Appendix A. Shrinkage of metal-oxide replicas after polymer removal

A block-copolymer domain that has bound a metal precursor leaves an oxide replica when the polymer is removed. The size of the replica follows from two arguments. A count of the metal atoms fixes its volume. A force balance, together with the way in which the domain is held, divides the change of volume among the three directions.

A.1 Conventions and premises

The substrate is the plane z = 0. The coordinate x runs across the lines and y along them. The reference state is the polymer domain before it takes up any metal, and the subscript 0 marks dimensions in that state. Three shapes are treated: a line of width w₀, height h₀ and length L₀; a cylindrical post of diameter D₀ and height h₀; and a film of thickness h₀. A stretch λ is a length divided by its reference value, so that λ is the fraction kept and 1 − λ is the shrinkage. Tensile stress is positive, and repeated indices i, j, k are summed over x, y, z.

Premise 1 (loading). The domain contains n binding sites per unit reference volume and, at the end of infiltration, holds m metal atoms per site. The number m is a mean that includes atoms attached through previously bound ones, so it need not be an integer and may exceed 1. Both n and m are uniform in the domain, and the other block binds no metal. A seeding step, if there is one, activates the sites and adds no volume of its own.

Premise 2 (retention). The removal step takes away both polymer blocks and none of the metal. Each metal atom stays in the material element in which it was bound.

Premise 3 (product). The metal ends in an oxide of one composition, which occupies a volume Ω per metal atom when it is free of pores. The finished replica is a continuum with a uniform solid fraction φ, where 0 < φ ≤ 1, and the rest of its volume is pore space. A replica with φ = 1 is called dense.

Premise 4 (flow). From the reference state to the finished replica, the domain deforms without cracking as an isotropic, linearly viscous body. With u the velocity, e_ij = (∂u_i/∂x_j + ∂u_j/∂x_i)/2 the strain rate and σ_ij the stress,

e_ij = −s δ_ij + [(1 + β) σ_ij − β σ_kk δ_ij]/η.   (A1)

Here δ_ij is the Kronecker symbol, η > 0 is the extensional viscosity, and β is the viscous Poisson ratio, with −1 < β < 1/2. The quantity s is the linear shrinkage rate of an unstressed element. It contains all driving forces, those of polymer loss and pore closure included, and it is negative during swelling. The coefficients s, η and β may depend on time in any way but are uniform in the body. Inertia and gravity are omitted, so that

∂σ_ij/∂x_j = 0.   (A2)

Premise 5 (supports). The top and side faces carry no traction: neither the other block nor the tension of the outer surface loads them. The base stays in the plane z = 0 and slides on it without tangential traction. A post has no further support, which is the meaning of "free-standing" here. A line has, in addition, its two end faces held at fixed y, again without tangential traction; this is the meaning of "long", and Section A.5 derives it from drag on the substrate. A film has its edges held in the same way in both x and y.

A direction in which the length is not held is called free. The number f of free directions is 3 for the post, 2 for the line and 1 for the film.

A.2 The oxide fraction

Consider a material element of reference volume dV₀. By Premise 1 it contains n dV₀ sites, and the number of metal atoms bound in it is

dN = n m dV₀.   (A3)

Let the pore-free oxide have mass density ρ, molar mass M per formula unit, and q metal atoms per formula unit (q = 1 for ZnO). One mole occupies the volume M/ρ and contains q N_A metal atoms, with N_A the Avogadro constant. Hence

Ω = M/(q ρ N_A).   (A4)

The volume Ω thus includes the oxygen that belongs to one metal atom. By Premises 2 and 3 the element yields pore-free oxide of volume Ω dN. We define the oxide fraction v as this volume divided by the reference volume, and (A3) gives

v = Ω dN/dV₀ = n m Ω.   (A5)

The product is a pure number, because n is an inverse volume and Ω is a volume.

A.3 The volume of the replica

Let the material point at X in the reference state end at x in the replica. The deformation gradient is F_ij = ∂x_i/∂X_j, and by the rule for a change of variables in a volume integral the element ends with the volume dV = J dV₀, where J = det F. The fraction φ of this volume is oxide, and each volume Ω of oxide holds one metal atom. The finished element therefore contains

dN = φ J dV₀/Ω   (A6)

metal atoms. By Premise 2 this is the number in (A3). Equating the two and cancelling dV₀ gives

J = n m Ω/φ = v/φ.   (A7)

The replica is smaller than the domain when v < φ, which we assume from here on. For a dense replica J = v. Equation (A7) uses Premises 1 to 3 and makes no use of the flow law or the supports.

Swelling during infiltration does not alter (A7). Suppose that infiltration multiplies the volume of the element by J₁. The swollen element holds n m/J₁ metal atoms per unit volume, and the same count, applied to the removal step alone, gives the volume ratio J₂ = v/(φ J₁). The overall ratio is J₁J₂ = v/φ, from which J₁ has dropped out. The site density and the initial dimensions must therefore be taken in the same state, which here is the unswollen one.

A.4 Division of the volume change among the directions

Equation (A7) fixes the product of the three principal stretches. To find them separately, we solve (A1) and (A2) at an arbitrary instant, show that the solution is unique, and integrate over time.

Try a stress that is uniform and diagonal in x, y, z, with zero components in the free directions. A uniform stress satisfies (A2). The shear rates vanish by (A1), and the normal rates are

e_xx = −s + [σ_xx − β(σ_yy + σ_zz)]/η,
e_yy = −s + [σ_yy − β(σ_xx + σ_zz)]/η,
e_zz = −s + [σ_zz − β(σ_xx + σ_yy)]/η.   (A8)

With the origin at the centre of the base, the corresponding velocity is u = (e_xx x, e_yy y, e_zz z). It keeps the base in the plane z = 0, and it keeps held faces in place if the rate in each held direction is zero.

For the post all three stresses are zero, and (A8) gives

e_xx = e_yy = e_zz = −s.   (A9)

For the line σ_xx = σ_zz = 0, and the held length requires e_yy = 0. The second of equations (A8) becomes 0 = −s + σ_yy/η. Solving for σ_yy and inserting it in the other two gives

σ_yy = η s,   e_xx = e_zz = −(1 + β) s.   (A10)

A shrinking line is thus under axial tension. This tension exerts no traction on the top, the sides or the base, whose normals have no y component, and it acts normally on the end faces. All conditions of Premise 5 are met.

For the film σ_zz = 0 and e_xx = e_yy = 0. The difference of the first two of equations (A8) gives σ_xx = σ_yy, and either of them then reads 0 = −s + (1 − β)σ_xx/η. Hence

σ_xx = σ_yy = η s/(1 − β),   e_zz = −s − 2βs/(1 − β) = −s(1 + β)/(1 − β).   (A11)

To prove uniqueness, take two solutions for the same body and denote their differences by Δu, Δe and Δσ. The term in s cancels from (A1) in the difference. By (A2) and the divergence theorem, the volume integral of Δσ_ij Δe_ij equals the surface integral of the scalar product of Δu with the difference of the tractions. On each face Premise 5 prescribes, for each component, either the velocity or the traction, so the surface integral is zero. Now split Δσ into its trace T = Δσ_kk and its traceless part S_ij = Δσ_ij − T δ_ij/3. Since Δσ_ij Δσ_ij = S_ij S_ij + T²/3, the flow law gives

Δσ_ij Δe_ij = [(1 + β) S_ij S_ij + (1 − 2β) T²/3]/η.   (A12)

Both coefficients are positive for −1 < β < 1/2. The integral can therefore be zero only if S and T vanish throughout the body. Then Δσ = 0 and Δe = 0, and the two solutions differ at most by a rigid motion, which changes no dimension.

A uniform diagonal strain rate carries a rectangular line into a rectangular line and a film into a film; with e_xx = e_yy it carries a circular post into a circular post. The solutions above therefore apply at every instant t. A material length along x changes at the relative rate e_xx, so that dλ_x/dt = e_xx λ_x. With λ_x = 1 in the reference state,

ln λ_x = ∫ e_xx dt,   (A13)

and likewise for y and z. In (A9) and (A10) the rates in the free directions are equal at every instant, and the film has a single free direction. For each shape the free directions therefore share one stretch λ, whatever the histories of s, η and β, while each held direction has stretch 1. Equal shrinkage in the free directions is thus a consequence of Premises 4 and 5.

The matrix F is diagonal, with f entries equal to λ and the others equal to 1, so J = λ^f. Combining this with (A7) gives the result

λ = (v/φ)^(1/f) = (n m Ω/φ)^(1/f).   (A14)

For a dense replica it reads

long line:   w/w₀ = h/h₀ = √v,   L = L₀,   (A15a)
free-standing post:   D/D₀ = h/h₀ = v^(1/3),   (A15b)
film:   h/h₀ = v.   (A15c)

For a porous replica v is replaced by v/φ. These results hold under Premises 1 to 5. No coefficient of the flow law appears in the dimensions at a given φ.

Since 0 < J < 1, the stretches are ordered as J < √J < J^(1/3). At equal loading and equal solid fraction a post keeps a larger fraction of its diameter than a line keeps of its width, by the factor J^(−1/6). Both keep their ratio of height to lateral size.

A.5 What makes a line long

The held length of Premise 5 can be obtained without clamping the ends. In this section the ends are free, and the substrate exerts on the base a tangential traction equal to −k times the sliding velocity, with a drag coefficient k > 0. We treat the line as a slender rod: its stress is a uniaxial σ(y), and its axial velocity u(y) is uniform over the cross-section. The calculation refers to an instant at which the line is uniform, has dimensions w, h and L, and shrinks with s > 0. Its ends lie at y = ±L/2.

A slice of length dy feels the net axial force w h (dσ/dy) dy from its neighbours and the drag −k u w dy from the substrate. The force balance and the flow law are

h dσ/dy = k u,   du/dy = −s + σ/η.   (A16)

Differentiating the second equation and inserting the first gives

d²u/dy² = u/ℓ²,   ℓ = √(η h/k),   (A17)

which defines the slip length ℓ. At the free ends σ = 0, so du/dy = −s there. The general solution of (A17) is a sum of sinh(y/ℓ) and cosh(y/ℓ). The two end conditions remove the second term and fix the first:

u = −s ℓ sinh(y/ℓ)/cosh(L/2ℓ).   (A18)

The axial rate and the stress follow by differentiation and from (A16):

e_yy = −s C(y),   σ = η s [1 − C(y)],   C(y) = cosh(y/ℓ)/cosh(L/2ℓ).   (A19)

Let b = L/2 − |y| be the distance to the nearer end. The numerator of C is at most exp(|y|/ℓ), and its denominator is at least exp(L/2ℓ)/2, so C ≤ 2 exp(−b/ℓ). As b/ℓ grows, e_yy tends to zero and σ tends to η s, which is the state (A10). The total length changes at the rate u(L/2) − u(−L/2), so that

(1/L) dL/dt = −s (2ℓ/L) tanh(L/2ℓ).   (A20)

For L ≪ ℓ this tends to the free rate −s, and a short segment shrinks with f = 3, like a post. For L ≫ ℓ it tends to zero as −2sℓ/L.

The same drag also opposes the sliding across the line. To first order in k its effect is found by using the undisturbed velocity u_x = e_xx x. The balance across the width is h dτ/dx = k e_xx x, where τ is σ_xx averaged over the height, and τ = 0 at x = ±w/2. Integration gives τ = k e_xx (x² − w²/4)/(2h), which is largest in magnitude at x = 0. The drag traction itself is largest at the edges, where its magnitude is k|e_xx|w/2. With k = η h/ℓ² from (A17), these two stresses, divided by the viscous stress scale η|e_xx|, are

w²/(8ℓ²)   and   w h/(2ℓ²).   (A21)

Both vanish as w/ℓ and h/ℓ tend to zero. A single drag law therefore yields both conditions that Premise 5 places on a line, free sliding across it and a held length along it, in the limit w, h ≪ ℓ ≪ b.

A.6 Consequences for the pattern

The cross-sectional area of a line follows without the assumption of equal shrinkage. If each cross-section stays in its own plane of constant y, a slice keeps its thickness, and its area A changes in the same ratio as its volume. By (A7),

A/A₀ = v/φ.   (A22)

For a section that remains rectangular this is λ_x λ_z = J. Let a = λ_z/λ_x be the factor by which the ratio of height to width changes. Solving the two relations gives

λ_x = √(J/a),   λ_z = √(J a).   (A23)

Thus √J is the geometric mean of the two stretches for any a, and Premises 4 and 5 select a = 1. If neither dimension grows, each stretch lies between J and 1; a line that kept its full width would keep the fraction J of its height. By (A22), the dimensions of a line determine the ratio v/φ and not v and φ separately.

Consider next parallel lines of pitch P, with a = 1. For any k > 0 the net lateral drag on a line must vanish, because no other lateral force acts on it. The mean lateral velocity of its base is then zero, so its centre stays in place and the pitch is unchanged. Each edge retreats by (w₀ − w)/2, and the gap between neighbouring lines is

g = P − w₀ √(v/φ).   (A24)

Squaring (A14) for f = 2 and solving for m gives the loading m* needed for a target width w* < w₀:

m* = φ (w*/w₀)²/(n Ω).   (A25)

If each of c infiltration cycles adds the same number μ of metal atoms per site, then m = c μ and

w = w₀ √(n c μ Ω/φ).   (A26)

Under this added premise the square of the width is proportional to the number of cycles, and doubling the width takes four times as many cycles, provided that φ does not change with c and v stays below φ.

Finally, the logarithm of (A14) is ln λ = (ln n + ln m + ln Ω − ln φ)/f. For small changes at fixed Ω, its differential gives

δλ/λ = (δn/n + δm/m − δφ/φ)/f.   (A27)

To first order and at fixed n and φ, a relative change of the loading appears halved in the width of a line, divided by three in the diameter of a post, and in full in the thickness of a film.

A.7 Numerical illustration: zinc oxide lines from seeded PMMA

Take a model of seeded poly(methyl methacrylate) (PMMA) lines with w₀ = 20 nm, h₀ = 30 nm, L₀ = 8000 nm and P = 40 nm, infiltrated in c = 6 cycles. We assume a density of active sites n = 7 nm⁻³, an uptake μ = 0.25 zinc atoms per site and cycle, and a volume Ω = 0.024 nm³ per zinc atom in the oxide. These are round model parameters, and the results below are those of the model.

The loading is m = c μ = 1.5 zinc atoms per site, and (A5) gives the oxide fraction v = 0.252. For a dense replica, (A15a) gives the stretch √v = 0.502. The line ends with a width of 10.0 nm and a height of 15.1 nm. Each edge retreats by 4.98 nm, and by (A24) the gap opens from 20 nm to 30.0 nm. The domain held n m w₀h₀ = 6300 zinc atoms per nanometre of length, and the replica holds w h/Ω = 6300, as Premise 2 requires.

A free-standing post of the same material with D₀ = 20 nm keeps the fraction v^(1/3) = 0.632 of its diameter and ends at 12.6 nm. This fraction is 1.26 times that of the line. A film of the same initial thickness as the line ends at 7.56 nm.

To examine the support of the line, assume a slip length ℓ = 200 nm at the reference dimensions. By (A19), the axial rate at the midpoint is then 4.1 × 10⁻⁹ of the free rate. By (A20), the line as a whole shortens at 0.050 of the free rate. The two stress ratios (A21) are 0.00125 and 0.00750, both below one percent.

If the line retains pores, with an assumed solid fraction φ = 0.8, (A14) gives a width of 11.2 nm. For the dense line, a rise of the loading by 10 percent widens the replica by 0.502 nm according to the first-order relation (A27), and by 0.490 nm according to (A15a). A dense line of target width w* = 12 nm requires, by (A25), m* = 2.14 zinc atoms per site. The smallest whole number of cycles that reaches this loading is 9, for which (A26) gives a width of 12.3 nm.

The number of cycles c is varied continuously in the plot, which shows the stretches (A15) of dense replicas with v = n c μ Ω at fixed n = 7 nm⁻³, μ = 0.25 and Ω = 0.024 nm³. At every loading shown the post keeps the largest fraction and the film the smallest, and the three curves draw together as v approaches 1. The film thickens in proportion to c, whereas the line widens as √c and passes the target w*/w₀ = 0.60 between 8 and 9 cycles.

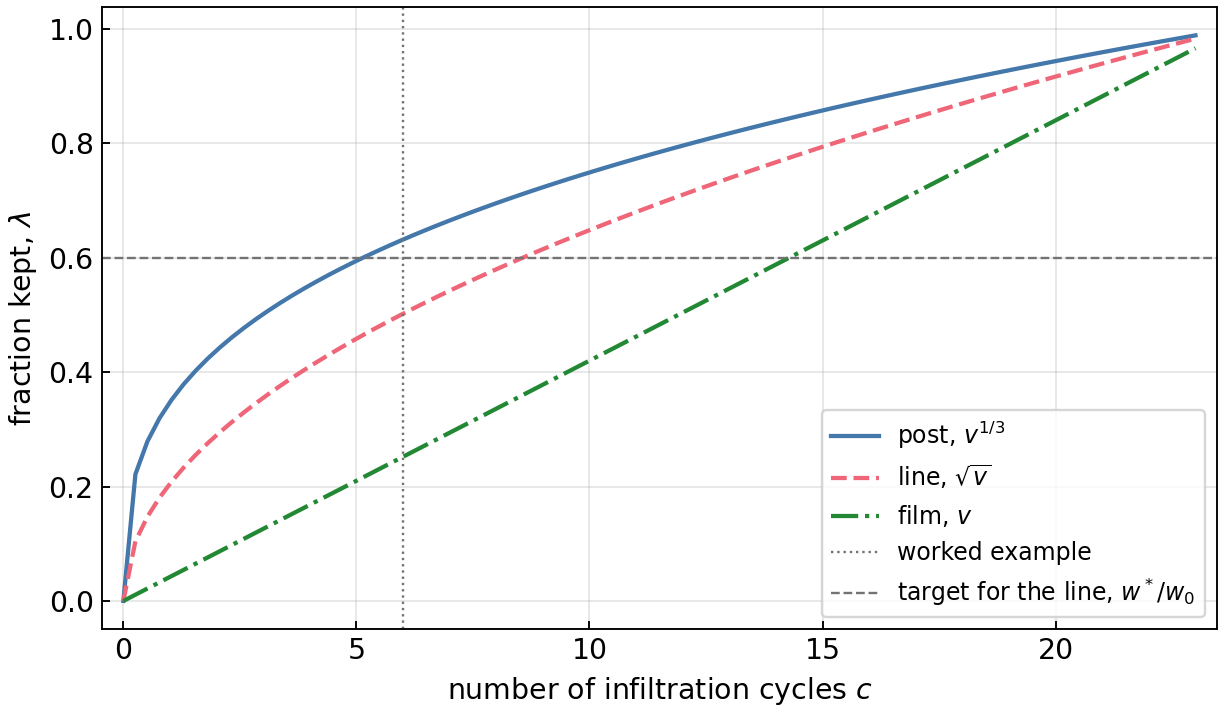

